# Magnetic-dipole transitions within a fine-structure doublet

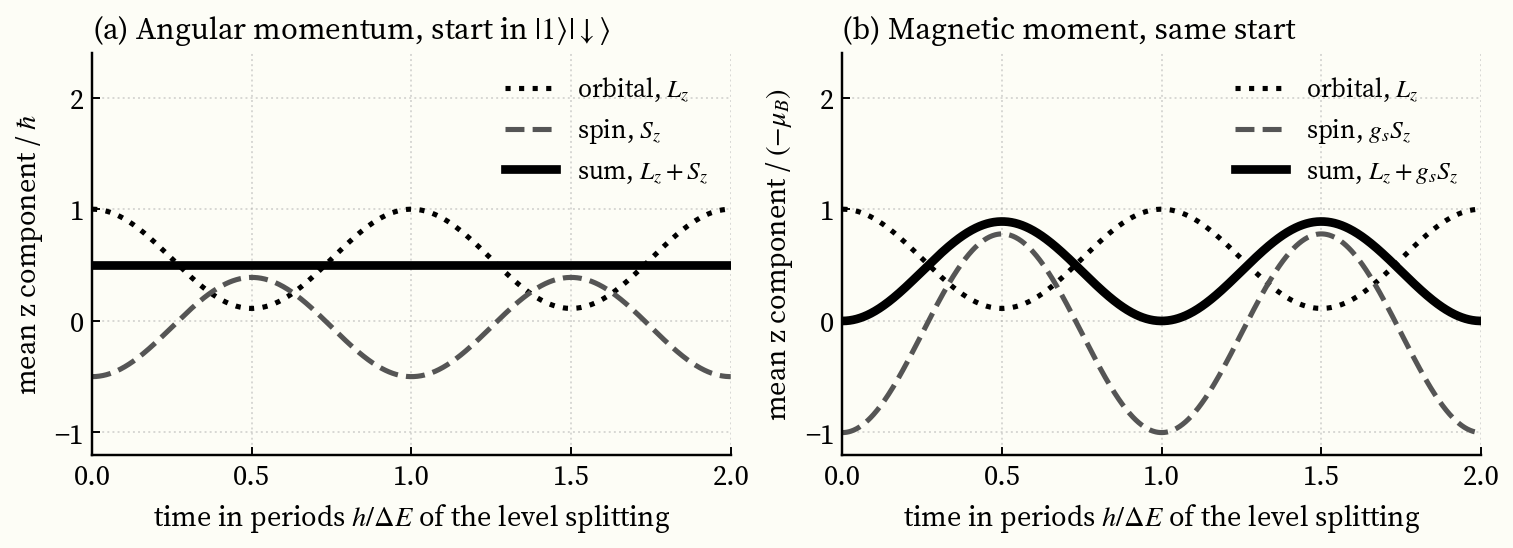

A p electron has two fine-structure levels, $J=\tfrac12$ and $J=\tfrac32$, separated by the spin–orbit energy $\Delta E$. Magnetic-dipole radiation can connect them because spin and orbital motion produce different magnetic moments per unit of angular momentum.

The example follows an isolated electron that starts with orbital projection $+1$ and spin down, $|1\rangle|{\downarrow}\rangle$. This state is a superposition of both levels, so its mean values can oscillate at the frequency $\Delta E/h$. The curves are calculated for a nonrelativistic electron, a fixed nucleus and the same radial function in both levels.

**Exchange without loss.** In panel (a), the dotted orbital curve falls by exactly as much as the dashed spin curve rises. Spin–orbit coupling is internal to the atom and exerts no net torque, so the solid line stays flat. In operator terms, the total $\mathbf J=\mathbf L+\mathbf S$ has no matrix element between levels of different $J$.

**What remains in the moment.** The magnetic moment is $-\mu_B(\mathbf L+g_s\mathbf S)$, where $\mu_B$ is the Bohr magneton and $g_s$ the spin g factor. With $\mathbf L$ and $\mathbf S$ in units of $\hbar$, it contains the combination

$$\mathbf L+g_s\mathbf S=\mathbf J+(g_s-1)\,\mathbf S .$$

The first term cannot oscillate between the levels; the second can. The rise of the solid curve in (b) over the first half period, divided by that of the dashed curve in (a), therefore equals $g_s-1$. Within reading accuracy the two rises are the same, which gives $g_s\approx2$. The solid curve in (b) is thus almost a copy of the dashed curve in (a), moved up by the height of the flat line.

**The vanishing case.** The two solid curves add up the same motion and differ only in the weight given to the spin: 1 in (a), $g_s$ in (b). Where the solid and dotted curves cross in (b), the spin projection is zero and its weight does not matter. Lowering the weight towards 1 in this sum flattens the solid curve while it still passes through these points, until it becomes the horizontal line of (a). A moment proportional to $\mathbf J$ would behave like that line: present, but with no part oscillating at $\Delta E/h$.

The same factor governs the transition for every orientation of the atom. The line strength, which is the sum of the squared moment matrix elements over all sublevels and components, is

$$S_{\mathrm{M1}}=\tfrac43\,(g_s-1)^2\,\mu_B^2 ,$$

or about $\tfrac43\,\mu_B^2$ with the value read from the figure. The doublet itself depends on the same difference. To leading order, the spin–orbit energy is also proportional to $g_s-1$: the spin's magnetic energy contributes $g_s$, and Thomas precession, a relativistic effect of the electron's acceleration, subtracts 1. An electron with $g_s=1$ would therefore have neither the magnetic-dipole strength nor, to this order, the splitting.